Appendix: Barrier error from discrete images and Hermite interpolation

General bounds

Let E(s) be the energy along a minimum-energy path, measured from the initial minimum and four times continuously differentiable in the arc length s. Its maximum, the barrier B, lies at a first-order saddle s*. There the path is taken tangent to the unstable mode, so E″(s*) = λ₁, the negative Hessian eigenvalue. Assume that N + 1 images, end points included, lie on the path at sⱼ = jh, that none climbs, and that their energies and tangential forces −E′(sⱼ) are free of error.

The image nearest the saddle lies within h/2 of it, and the highest image is at least as high. Since E′(s*) = 0, Taylor's theorem bounds the underestimate Δ = B − max E(sⱼ):

0 ≤ Δ ≤ |λ₁|h²/8 + O(h³).  (1)

Let p(s) be the piecewise cubic matching E and E′ at every image. Between neighbouring images, Hermite's remainder theorem gives

E(s) − p(s) = E⁗(ξ)(s − sⱼ)²(s − sⱼ₊₁)²/24

for some ξ in that interval. The product of squares peaks at h⁴/16. The maxima of two functions differ by no more than their largest pointwise distance, so δ = B − max p obeys

|δ| ≤ M₄h⁴/384, with M₄ = max|E⁗|.  (2)

One-coordinate model

Model an oxygen-vacancy hop in a memory oxide by one coordinate and one Fourier mode:

E(s) = B sin²(πs/a), 0 ≤ s ≤ a.

Then s* = a/2, λ₁ = −2π²B/a² and M₄ = 8π⁴B/a⁴. With h = a/N and θ = π/N, the leading term of (1) is Bθ²/4 and the bound (2) is Bθ⁴/48.

For even N an image sits on the saddle and Δ = 0. For odd N ≥ 3 the two highest images lie at x = ±h/2, where x = s − a/2. Their energy is B(1 + cos θ)/2 and their slopes are ∓(πB/a) sin θ. Hence

Δ = B(1 − cos θ)/2 = (Bθ²/4)[1 − θ²/12 + O(θ⁴)].  (3)

By symmetry the cubic between them reduces to a parabola,

p = B(1 + cos θ)/2 + [πB sin θ/(ah)](h²/4 − x²).

Its top lies Bθ sin θ/4 above these images. On the other intervals p can exceed their energy by at most Bθ⁴/48, which is smaller for θ ≤ π/3. The top is therefore the global maximum of p, and

δ = B[(1 − cos θ)/2 − θ sin θ/4] = (Bθ⁴/48)[1 − θ²/15 + O(θ⁴)].  (4)

As odd N grows, the ratios of (3) and (4) to the general expressions tend to one. Neither constant, 1/8 or 1/384, can therefore be lowered. The smallest case, N = 3 with two interior images, gives Δ = B/4 and δ = B(1/4 − π√3/24).

Numbers

Assume B = 0.8 eV and a = 0.3 nm. The model then has λ₁ = −1.75 eV/Å² and M₄ = 7.70 eV/Å⁴, and the errors in meV are:

N | Δ | |λ₁|h²/8 | δ | M₄h⁴/384
3 | 200 | 219 | 18.6 | 20.0
5 | 76.4 | 79.0 | 2.53 | 2.60
7 | 39.6 | 40.3 | 0.667 | 0.676
9 | 24.1 | 24.4 | 0.245 | 0.247

Take a hop rate proportional to exp(−B/kT), with fixed prefactor and Boltzmann constant k. At T = 300 K and N = 5, the highest image overestimates the model's rate by a factor exp(Δ/kT) = 19.2. Interpolating the energies and forces of the same images reduces this factor to exp(δ/kT) = 1.10.

The plot below shows the errors (3) and (4) against N for B = 0.8 eV, drawn as continuous curves although they apply only at odd N. Both approach their general expressions from below, with Δ falling as N⁻² and δ as N⁻⁴. Among odd N, the highest image first comes within kT = 25.9 meV of the barrier at N = 9, whereas the interpolation already does so at N = 3.

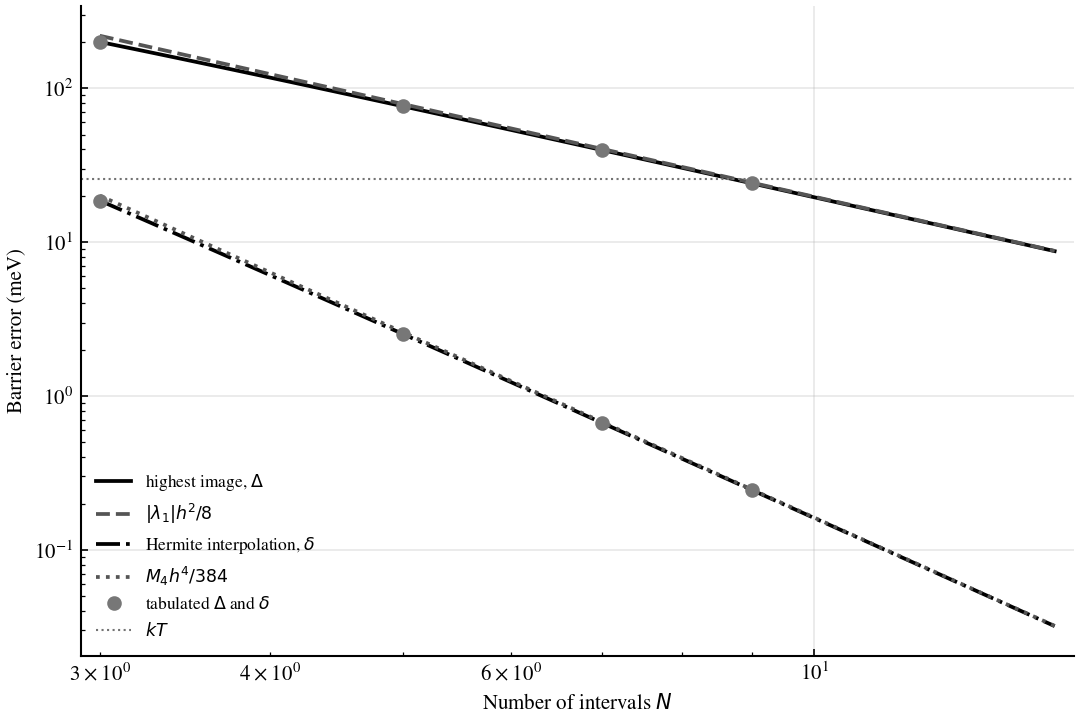

